\section*{Fourfold resistance rise on spin polarisation: solution key}

\textbf{Problem.} Electrons of areal density $n$ fill the lowest subband of a Si(001) MOSFET. Charged impurities of areal density $N_i$ lie in the plane of the gas. A parallel field polarises the spins at fixed $n$. Find the $T=0$ resistivity ratio of the fully polarised and unpolarised states, its limits with their leading corrections, the crossovers, and numbers for a low-density device.

\textbf{Premises.} The gas has zero thickness, so the parallel field acts on spin alone. The band is parabolic with mass $m$, and two valleys are equally filled in every state. Impurities are uncorrelated, singly charged and unchanged by the field. They scatter elastically within one spin and valley, at Born level. Screening is static and linear in the random-phase approximation. The gate is infinitely far away. SI units are used, $\ln$ is the natural logarithm, and $e>0$.

\subsection*{(a) Dimensional analysis and the scaling function}

Let $g$ be the number of occupied spin-valley species: $g=4$ unpolarised, $g=2$ polarised. With $\kappa$ the mean dielectric constant of the two half-spaces,
\begin{equation}
a^*=\frac{4\pi\varepsilon_0\kappa\hbar^2}{me^2},\qquad
D=\frac{gm}{2\pi\hbar^2},\qquad
k_F=\sqrt{\frac{4\pi n}{g}},\qquad
q_{TF}=\frac{e^2D}{2\varepsilon_0\kappa}=\frac{g}{a^*}.
\end{equation}
The lengths available are $a^*$, $n^{-1/2}$ and $N_i^{-1/2}$. The Born rate is linear in $N_i$, hence
\begin{equation}
\rho=\frac{h}{e^2}\,\frac{N_i}{n}\,\Phi(na^{*2},g).
\end{equation}

To find $\Phi$, the polarisability is needed. For one species and $q>2k_F$, the angular integral over the Fermi disc gives
\begin{equation}
\frac{\Pi_1(q)}{D_1}=4\int_0^{k_F}\frac{k\,dk}{q\sqrt{q^2-4k^2}}
=1-\sqrt{1-\frac{4k_F^2}{q^2}},\qquad D_1=\frac{m}{2\pi\hbar^2}.
\end{equation}
For $q\le 2k_F$ the principal-value angular integral vanishes for $k>q/2$. The upper limit becomes $q/2$, and $\Pi_1=D_1$. Elastic scattering through an angle $\theta$ has $q=2k_F\sin(\theta/2)\le2k_F$, so in both end states
\begin{equation}
V(q)=\frac{e^2}{2\varepsilon_0\kappa\,(q+q_{TF})}.
\end{equation}
The golden rule with the transport weight, and the Drude formula, read
\begin{equation}
\frac1\tau=\frac{N_im}{\pi\hbar^3}\int_0^\pi V^2(q)\,(1-\cos\theta)\,d\theta,
\qquad \rho=\frac{m}{ne^2\tau}.
\end{equation}
The density of final states here is that of one species and does not change with $g$. Put $\varphi=\theta/2$ and $s=q_{TF}/(2k_F)$. Since $e^2/(2\varepsilon_0\kappa q_{TF})=1/D$,
\begin{equation}
\rho=\frac{h}{e^2}\frac{N_i}{n}\frac{2\pi}{g^2}J(s),\qquad
J(s)=\frac4\pi\int_0^{\pi/2}\sin^2\varphi\left(\frac{s}{s+\sin\varphi}\right)^2d\varphi .
\end{equation}
Polarisation halves $q_{TF}$ and multiplies $k_F$ by $\sqrt2$. With $s$ the unpolarised value from here on, and $b=2\sqrt2$,
\begin{equation}
s_p=\frac sb,\qquad
\mathcal R(s)\equiv\frac{\rho_p}{\rho_u}=4\,\frac{J(s/b)}{J(s)},\qquad
s^2=\frac{4}{\pi a^{*2}n}.
\end{equation}
The ratio depends on density and material through $s$ alone.

\subsection*{(b) Strong screening, $s_p\gg1$: low density}

Expand the bracket in $\sin\varphi/s$. The weighted averages of $1$, $\sin\varphi$ and $\sin^2\varphi$ are $1$, $8/(3\pi)$ and $3/4$, so
\begin{equation}
J(s)=1-\frac{16}{3\pi s}+\frac{9}{4s^2}+O(s^{-3}).
\end{equation}
Therefore
\begin{equation}
\boxed{\;\mathcal R=4\left[1-\frac{16(b-1)}{3\pi s}+O(s^{-2})\right]\longrightarrow4\;}
\end{equation}
The screened potential tends to $1/D$. Halving $D$ doubles the potential and quadruples the rate. In this limit $\rho\propto N_i/n$, and both $m$ and $\kappa$ cancel. The correction is negative because the polarised state has the smaller screening ratio $s_p$.

\subsection*{(c) Weak screening, $s\ll1$: high density}

For $s<1$,
\begin{equation}
I(s)=\int_0^{\pi/2}\frac{d\varphi}{s+\sin\varphi}
=\frac{\operatorname{arcosh}(1/s)}{\sqrt{1-s^2}} .
\end{equation}
Writing $\sin\varphi/(s+\sin\varphi)=1-s/(s+\sin\varphi)$ and squaring gives
\begin{align}
J&=\frac{4s^2}{\pi}\left[\frac\pi2-2sI-s^2\frac{dI}{ds}\right]\nonumber\\
&=\frac{4s^2}{\pi}\left[\frac\pi2+\frac{s}{1-s^2}
-\frac{s(2-s^2)\operatorname{arcosh}(1/s)}{(1-s^2)^{3/2}}\right].
\end{align}
With $\operatorname{arcosh}(1/s)=\ln(2/s)+O(s^2)$ this becomes
\begin{equation}
J\simeq2s^2\,[1-\epsilon(s)],\qquad
\epsilon(s)=\frac{2s}{\pi}\left(2\ln\frac2s-1\right).
\end{equation}
Consequently
\begin{equation}
\mathcal R\simeq\frac12\left[1+\epsilon(s)-\epsilon(s/b)\right]\longrightarrow\frac12,
\qquad
\rho\longrightarrow\frac{h}{e^2}\frac{gN_i}{4a^{*2}n^2}.
\end{equation}
Screening drops out of the leading term. The larger Fermi wavevector of the polarised gas then halves the resistivity.

\textbf{Crossovers.} The asymptotes $J=1$ and $J=2s^2$ meet at $1/\sqrt2$. The polarised state reaches this point at $s=2$, the unpolarised state at $s=1/\sqrt2$. The corresponding densities are
\begin{equation}
n_p^\times=\frac{1}{\pi a^{*2}},\qquad n_u^\times=\frac{8}{\pi a^{*2}}.
\end{equation}
As $\mathcal R$ is continuous and runs from $1/2$ to $4$, it passes through 1. Solving $4J(s/b)=J(s)$ with the closed form gives a crossing at $s_1=$ 0.587. There polarisation leaves the resistivity unchanged.

The ratio $\mathcal R$ from the full integrals is compared with its limits 4 and 1/2 as the unpolarised screening ratio $s$ varies, with two equally filled valleys in both states. The curve rises from the weak-screening limit to the strong-screening one over several decades of $s$. The approach to 4 is slow: at $s=$ 30.0 the ratio is still only 3.63.

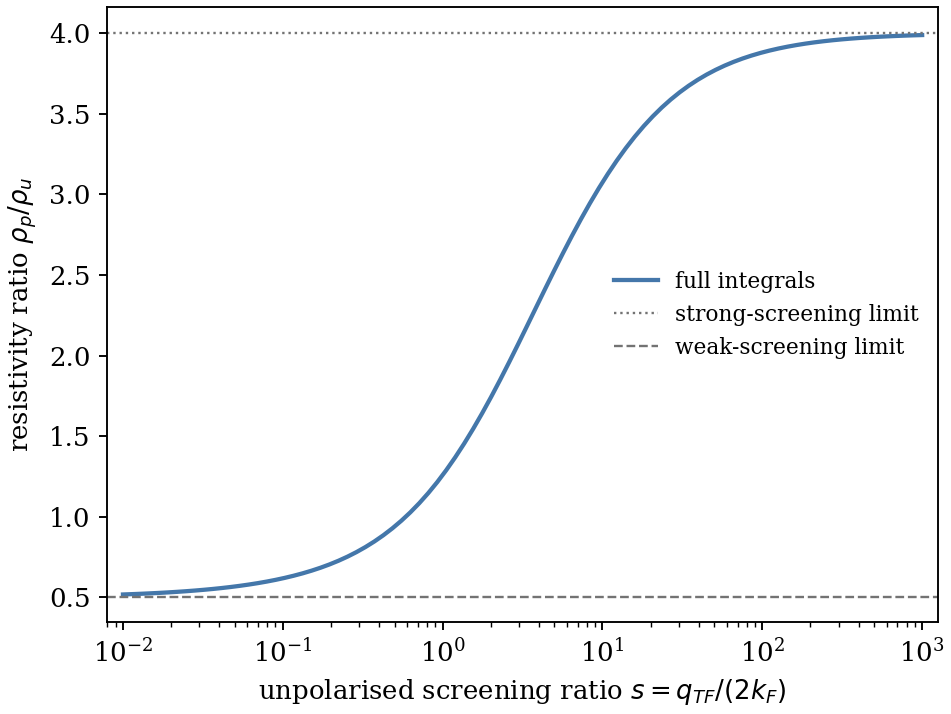

\subsection*{(d) Partial polarisation in the strong-screening limit}

Let $\zeta=(n_+-n_-)/n$, so that $k_\pm=k_F\sqrt{1\pm\zeta}$ with $k_F$ the unpolarised value. For non-interacting spins with Land\'e factor $g_L$, the constant density of states gives
\begin{equation}
\zeta=\frac{B}{B_p},\qquad g_L\mu_BB_p=\frac{\pi\hbar^2n}{m},\qquad 0\le B\le B_p .
\end{equation}
Take $q_{TF}\to\infty$ at fixed $\zeta$, so $V=1/\Pi(q)$. Minority electrons have $q\le2k_-$ and keep the unpolarised rate. For majority electrons set $q=2k_+\cos\chi$ and $\cos p=k_-/k_+$. When $\chi<p$, the minority polarisability is reduced. The majority rate, relative to the unpolarised one, is
\begin{equation}
A=1+\frac4\pi\int_0^p\cos^2\chi\left[\frac{1}{(1-x/2)^2}-1\right]d\chi,\qquad
x=\sqrt{1-\frac{\cos^2p}{\cos^2\chi}} .
\end{equation}
The two spin channels conduct in parallel:
\begin{equation}
M(\zeta)\equiv\frac{\rho(\zeta)}{\rho(0)}=\left[\frac{1+\zeta}{2A}+\frac{1-\zeta}{2}\right]^{-1}.
\end{equation}

\textbf{Small $\zeta$.} Here $p^2\simeq2\zeta$, $x\simeq\sqrt{p^2-\chi^2}$, and the square bracket in $A$ is $x+3x^2/4+\dots$. Integration gives $A=1+p^2+2p^3/\pi+O(p^4)$, hence
\begin{equation}
M=1+\zeta+\frac{(2\zeta)^{3/2}}{\pi}+O(\zeta^2).
\end{equation}
The rise starts linearly in the field.

\textbf{Near saturation.} Let $\delta=1-\zeta$ and $r=\cos p$, so $r^2\simeq\delta/2$. For $\cos\chi\gg r$, $(1-x/2)^{-2}\simeq4(1-r^2/\cos^2\chi)$. The remaining angles contribute at order $r^3$. Thus $A=4-8r^2+O(r^3)=4-4\delta+O(\delta^{3/2})$, and
\begin{equation}
M=4-10\,\delta+O(\delta^{3/2}).
\end{equation}
At $\zeta=1$ the result of part (b) is recovered. At half the saturation field, $M(1/2)=$ 1.78.

\subsection*{(e) Impurity density}

At Born level $N_i$ multiplies both resistivities and cancels in $\mathcal R$. The Boltzmann description presupposes $k_F\ell\gg1$, where $\ell=\hbar k_F\tau/m$. From part (a),
\begin{equation}
k_F\ell=\frac{2}{g}\frac{h}{e^2\rho}=\frac{gn}{\pi N_iJ}.
\end{equation}
Small $N_i/n$ therefore satisfies the premise. The extrapolated value $k_F\ell=1$ marks the crossover at $N_i^\times=gn/(\pi J)$, beyond which the formula is outside its premises. In the strong-screening limit, polarisation halves $N_i^\times$.

\subsection*{(f) Numbers for the MOSFET model}

The silicon dielectric constant is 11.7 (compiled value, 300 K, Ioffe Institute), inserted as the model's constant at $T=0$. The assumed parameters are an oxide constant of 3.9, $m=$ 0.19 $m_e$, $g_L=$ 2, two valleys, and $N_i=$ 10¹⁰ cm$^{-2}$. Then $\kappa=$ 7.80 and $a^*=$ 2.17 nm. All results below are the model's.

\begin{center}
\begin{tabular}{ccccc}
$n$ (cm$^{-2}$) & $s$ & $s_p$ & $\mathcal R$ & $B_p$ (T)\\ \hline
3 × 10¹⁰ & 30.0 & 10.6 & 3.63 & 3.27\\
10¹¹ & 16.4 & 5.81 & 3.37 & 10.9\\
10¹² & 5.19 & 1.84 & 2.56 & 109
\end{tabular}
\end{center}

At $n=$ 10¹¹ cm$^{-2}$ the resistivity per square rises from 917 $\Omega$ to 3090 $\Omega$. The first-order formula of part (b) gives $\mathcal R\simeq$ 3.24, against 3.37 from the full integrals. The values of $k_F\ell$ are 14.1 unpolarised and 8.35 polarised. The impurity crossovers lie at 1.41 × 10¹¹ cm$^{-2}$ and 8.35 × 10¹⁰ cm$^{-2}$, respectively.

The first-order reduction of $\mathcal R$ below 4 equals a fraction 0.1 at $n=$ 2.80 × 10¹⁰ cm$^{-2}$. The asymptotes cross at $n_p^\times=$ 6.74 × 10¹² cm$^{-2}$ and $n_u^\times=$ 5.40 × 10¹³ cm$^{-2}$. The crossing $\mathcal R=1$ lies at 7.84 × 10¹³ cm$^{-2}$ if the one-subband model is continued to that density.

\textbf{Final answer.} Under the stated premises, $\rho_p/\rho_u\to4$ for $q_{TF}\gg2k_F$ in both states, and $\rho_p/\rho_u\to1/2$ for $q_{TF}\ll2k_F$ in both states.